\section*{Ladder resistance and current imbalance of stacked sheets}

\textbf{Lecturer:} A stack has $N$ equal semiconductor sheets, numbered $n=1$ at the top to $n=N$ at the bottom. Each sheet has resistance $R_f>0$ from its source end to its drain end. The source ends are nodes, and a vertical link of resistance $R_b>0$ joins each node to the next one below. The supply current $I$ enters at node 1. To begin with, let all drain ends sit at one common potential, taken as zero, and call the source-node potentials $V_n$. We want the input resistance $R=V_1/I$ and the ratio of the bottom sheet's current to the top sheet's.

\textbf{Student:} These sheets are transistor channels. What entitles you to write a resistor for each one?

\textbf{Lecturer:} A premise does. The drain bias is small enough for each channel to obey Ohm's law, and $R_f$ is the same for all sheets and independent of the node potentials. The state is steady, so no charge accumulates at any node. The current in sheet $n$, counted from source to drain, is then
\begin{equation}
I_n=\frac{V_n}{R_f}.
\end{equation}

\textbf{Student:} Your supply touches node 1 directly. What if there is a contact resistance above it?

\textbf{Lecturer:} Call it $R_0$. It carries the whole current $I$, so it stands in series with everything below and the terminal resistance becomes $R_0+R$. All node potentials keep their proportions, because the network below node 1 is linear and is still fed at node 1 alone. The current ratio is therefore unchanged, and we can set $R_0$ aside.

\subsection*{The node equations}

\textbf{Lecturer:} Take a node with a neighbour above and one below, $2\le n\le N-1$. The current arriving through the upper link equals the current leaving through the lower link plus the sheet current:
\begin{equation}
\frac{V_{n-1}-V_n}{R_b}=\frac{V_n-V_{n+1}}{R_b}+\frac{V_n}{R_f}.
\end{equation}
Multiplying by $R_b$ and collecting terms gives
\begin{equation}
V_{n-1}-2V_n+V_{n+1}=r\,V_n,\qquad r=\frac{R_b}{R_f}.
\label{rec}
\end{equation}

\textbf{Student:} The bottom node has no lower link. Does it need a separate treatment?

\textbf{Lecturer:} Its balance is $(V_{N-1}-V_N)/R_b=V_N/R_f$. Define an auxiliary number $V_{N+1}$ by
\begin{equation}
V_{N+1}=V_N .
\label{ghost}
\end{equation}
A link from node $N$ to a node at this potential would carry no current. Inserting the definition into \eqref{rec} at $n=N$ gives $V_{N-1}-V_N=rV_N$, which is the bottom balance. So \eqref{rec} holds for $2\le n\le N$, together with \eqref{ghost}.

\textbf{Student:} And node 1?

\textbf{Lecturer:} The external current enters there, so \eqref{rec} does not apply to it. Its balance will be contained in the statement that the sheet currents add up to $I$.

\subsection*{Solving for the potentials}

\textbf{Lecturer:} Define $t>0$ by
\begin{equation}
2\sinh\frac t2=\sqrt{\frac{R_b}{R_f}} .
\label{tdef}
\end{equation}
The hyperbolic sine rises from zero without bound, so there is one such $t$. Squaring gives $r=4\sinh^2(t/2)=2\cosh t-2$. I claim that
\begin{equation}
V_n=A\cosh\!\left[\left(N+\tfrac12-n\right)t\right],\qquad 1\le n\le N+1,
\label{sol}
\end{equation}
with a constant $A$ set by the supply.

\textbf{Student:} That looks like a guess. Why a hyperbolic cosine, and why the odd half?

\textbf{Lecturer:} The half comes from \eqref{ghost}. Two neighbouring values are equal there, and an even function gives equal values at two points placed symmetrically about zero. The argument must therefore vanish midway between $N$ and $N+1$. Indeed, \eqref{sol} gives $A\cosh(t/2)$ at $n=N$ and $A\cosh(-t/2)$ at $n=N+1$, which agree.

For the recurrence, write $x=N+\frac12-n$. The addition theorem gives
\begin{equation}
\cosh[(x+1)t]+\cosh[(x-1)t]=2\cosh t\,\cosh(xt).
\end{equation}
Subtracting $2\cosh(xt)$ leaves $(2\cosh t-2)\cosh(xt)=r\cosh(xt)$ on the right, as \eqref{rec} requires.

\textbf{Student:} You have shown that it is a solution. Could there be another one?

\textbf{Lecturer:} Rewrite \eqref{rec} as $V_{n-1}=(2+r)V_n-V_{n+1}$. Once $V_N$ is chosen, \eqref{ghost} fixes $V_{N+1}$, and this formula produces $V_{N-1}$, then $V_{N-2}$, and so on up to $V_1$. Every solution is thus determined by the single number $V_N$. Choosing $A=V_N/\cosh(t/2)$ makes \eqref{sol} match it, so \eqref{sol} contains all solutions.

\subsection*{The current ratio}

\textbf{Lecturer:} Equal sheet resistances make the current ratio equal to the potential ratio. From \eqref{sol} at $n=N$ and $n=1$,
\begin{equation}
\frac{I_N}{I_1}=\frac{V_N}{V_1}=\frac{\cosh(t/2)}{\cosh[(N-\frac12)t]} .
\label{ratio}
\end{equation}
For $N\ge2$ the denominator has the larger argument, and $\cosh$ increases for positive arguments. The ratio is therefore below one: the bottom sheet carries less current than the top sheet.

\subsection*{The input resistance}

\textbf{Student:} For the resistance you need the total current. Do you have to add $N$ hyperbolic cosines by hand?

\textbf{Lecturer:} The sum telescopes. With $k=N+1-n$, counting from the bottom,
\begin{equation}
I=\sum_{n=1}^{N}\frac{V_n}{R_f}
=\frac{A}{R_f}\sum_{k=1}^{N}\cosh\!\left[\left(k-\tfrac12\right)t\right].
\end{equation}
Multiply each term by $2\sinh(t/2)$ and use $2\sinh a\cosh b=\sinh(b+a)-\sinh(b-a)$:
\begin{equation}
2\sinh\frac t2\,\cosh\!\left[\left(k-\tfrac12\right)t\right]=\sinh(kt)-\sinh[(k-1)t].
\end{equation}
In the sum over $k$ every intermediate term cancels, and $\sinh 0=0$, so
\begin{equation}
I=\frac{A}{R_f}\,\frac{\sinh(Nt)}{2\sinh(t/2)} .
\label{total}
\end{equation}
Dividing $V_1=A\cosh[(N-\frac12)t]$ by this current gives
\begin{equation}
R=2R_f\,\frac{\sinh(t/2)\,\cosh[(N-\frac12)t]}{\sinh(Nt)} .
\label{main}
\end{equation}
Dividing $I_n=V_n/R_f$ by \eqref{total} gives the share of each sheet:
\begin{equation}
\frac{I_n}{I}=\frac{2\sinh(t/2)\,\cosh[(N+\frac12-n)t]}{\sinh(Nt)} .
\label{share}
\end{equation}

\textbf{Student:} I would like to see it reproduce a circuit I can solve without hyperbolic functions.

\textbf{Lecturer:} For $N=1$ the numerator is $2\sinh(t/2)\cosh(t/2)=\sinh t$, so $R=R_f$. For $N=2$, apply the same product formula to \eqref{main}:
\begin{equation}
R=R_f\left[1-\frac{\sinh[(N-1)t]}{\sinh(Nt)}\right].
\end{equation}
At $N=2$ the fraction is $1/(2\cosh t)=1/(2+r)$, and
\begin{equation}
R=R_f\,\frac{1+r}{2+r}=\frac{R_f(R_f+R_b)}{2R_f+R_b}.
\end{equation}
This is $R_f$ in parallel with $R_f+R_b$, which is the two-sheet circuit.

\subsection*{Weak links and tall stacks}

\textbf{Student:} If the links have very little resistance, I expect $R_f/N$. What is the first correction?

\textbf{Lecturer:} Hold $N$ fixed and let $r\to0$, hence $t\to0$. Up to relative order $t^2$, the three factors are
\begin{equation}
\begin{aligned}
2\sinh\frac t2&\simeq t\left(1+\frac{t^2}{24}\right),\\
\cosh\!\left[\left(N-\tfrac12\right)t\right]&\simeq1+\frac{(N-\frac12)^2t^2}{2},\\
\frac1{\sinh(Nt)}&\simeq\frac1{Nt}\left(1-\frac{N^2t^2}{6}\right).
\end{aligned}
\end{equation}
The coefficients of $t^2$ add to $\frac1{24}+\frac12(N-\frac12)^2-\frac16N^2=\frac16(N-1)(2N-1)$. Since $t^2=r+O(r^2)$,
\begin{equation}
R=\frac{R_f}{N}+R_b\,\frac{(N-1)(2N-1)}{6N}+O\!\left(\frac{R_b^2}{R_f}\right).
\label{weak}
\end{equation}

\textbf{Student:} Can that coefficient be read off the circuit?

\textbf{Lecturer:} Yes, from the dissipated power $I^2R$. To lowest order each sheet carries $I/N$, so the link with $k$ sheets below it carries $kI/N$. The links dissipate
\begin{equation}
I^2R_b\sum_{k=1}^{N-1}\frac{k^2}{N^2}=I^2R_b\,\frac{(N-1)(2N-1)}{6N}.
\end{equation}
The deviations of the sheet currents from $I/N$ are of first order in $r$ and add to zero. The sum of the squared sheet currents therefore changes in second order, and the links supply the whole first-order term.

\textbf{Student:} Then suppose I keep adding sheets at fixed $R_b$. Can I make $R$ as small as I like?

\textbf{Lecturer:} Write \eqref{main} in exponentials and take the growing factor out of each function:
\begin{equation}
R=R_f\left(1-e^{-t}\right)\frac{1+e^{-(2N-1)t}}{1-e^{-2Nt}} .
\end{equation}
The last fraction exceeds one for every $N$ and tends to one as $N\to\infty$. Hence $R$ stays above $R_f(1-e^{-t})$. Define $N_{\mathrm{eff}}=R_f/R$, the number of directly paralleled sheets that would have the same resistance. It obeys
\begin{equation}
N_{\mathrm{eff}}<\frac{1}{1-e^{-t}}
\label{cap}
\end{equation}
at any stack height.

\subsection*{Links on the drain side}

\textbf{Student:} I still object to the common drain potential. If the drain is also contacted from the top, its current has to climb through links as well.

\textbf{Lecturer:} Then let the source-side links be $R_s$ and the drain-side links $R_d$, with the drain current leaving at the top drain node. Call the node potentials $S_n$ and $D_n$, and let $U_n=S_n-D_n$ be the voltage across sheet $n$. The sheet removes $U_n/R_f$ from its source node and delivers it to its drain node. For $2\le n\le N$, with $S_{N+1}=S_N$ and $D_{N+1}=D_N$, the balances are
\begin{equation}
\begin{aligned}
S_{n-1}-2S_n+S_{n+1}&=+\frac{R_s}{R_f}\,U_n,\\
D_{n-1}-2D_n+D_{n+1}&=-\frac{R_d}{R_f}\,U_n.
\end{aligned}
\end{equation}

\textbf{Student:} Why does the second line have the opposite sign?

\textbf{Lecturer:} The sheet feeds current into the drain node, while it draws current out of the source node. Subtracting the second line from the first gives
\begin{equation}
U_{n-1}-2U_n+U_{n+1}=\frac{R_s+R_d}{R_f}\,U_n,\qquad U_{N+1}=U_N .
\end{equation}
This is the earlier problem with $U_n$ in place of $V_n$ and
\begin{equation}
R_b=R_s+R_d .
\label{sum}
\end{equation}
The total current is again $\sum_nU_n/R_f$, and the resistance between the two top nodes is $U_1/I$. Equations \eqref{ratio}, \eqref{main} and \eqref{share} therefore hold unchanged with this $R_b$, even when the two sides have unequal links.

\subsection*{An eight-sheet stack}

\textbf{Student:} Put numbers to it. How much does a high-drive silicon stack with eight sheets lose?

\textbf{Lecturer:} Take a model stack with $N=8$, contacted from the top on both sides. I assume a sheet resistance $R_f=4000~\Omega$ from end to end, source-side links of $R_s=50~\Omega$ and drain-side links of $R_d=70~\Omega$. All results below belong to this model.

Equation \eqref{sum} gives $R_b=120~\Omega$, and \eqref{tdef} gives $t=0.1730$. From \eqref{main},
\begin{equation}
R=728.6~\Omega,\qquad \frac{R_f}{N}=500.0~\Omega .
\end{equation}
At the same voltage between the top nodes, the stack carries 68.6\,\% of the current that eight directly paralleled sheets would carry. The first-order formula \eqref{weak} gives 762.5~$\Omega$, which lies above the ladder value.

The shares from \eqref{share} are:

\begin{center}
\begin{tabular}{cc}
\hline
Sheet $n$ & Share of total current (\%)\\
\hline
1 & 18.2\\
2 & 15.8\\
3 & 13.8\\
4 & 12.2\\
5 & 11.0\\
6 & 10.1\\
7 & 9.6\\
8 & 9.3\\
\hline
\end{tabular}
\end{center}

The bottom-to-top ratio from \eqref{ratio} is $I_8/I_1=0.510$.

\textbf{Student:} Would more sheets of the same kind recover the loss?

\textbf{Lecturer:} The eight sheets act as $N_{\mathrm{eff}}=5.49$ directly paralleled ones. By \eqref{cap}, with the same $R_f$ and links, a stack of any height stays below 6.30. To pass that bound, the ratio $R_b/R_f$ itself has to fall.

The ladder curve falls away from the line for direct paralleling as sheets are added, and it levels off just below the bound. Plotted is $N_{\mathrm{eff}}=R_f/R$ from \eqref{main} against $N$, with $R_f=4000~\Omega$, $R_s=50~\Omega$ and $R_d=70~\Omega$ held fixed. The curve is drawn continuously, but only whole values of $N$ describe a stack.

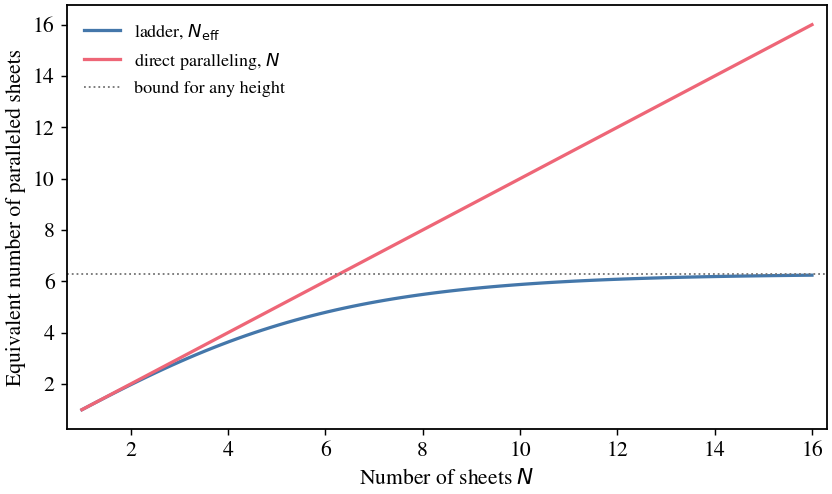

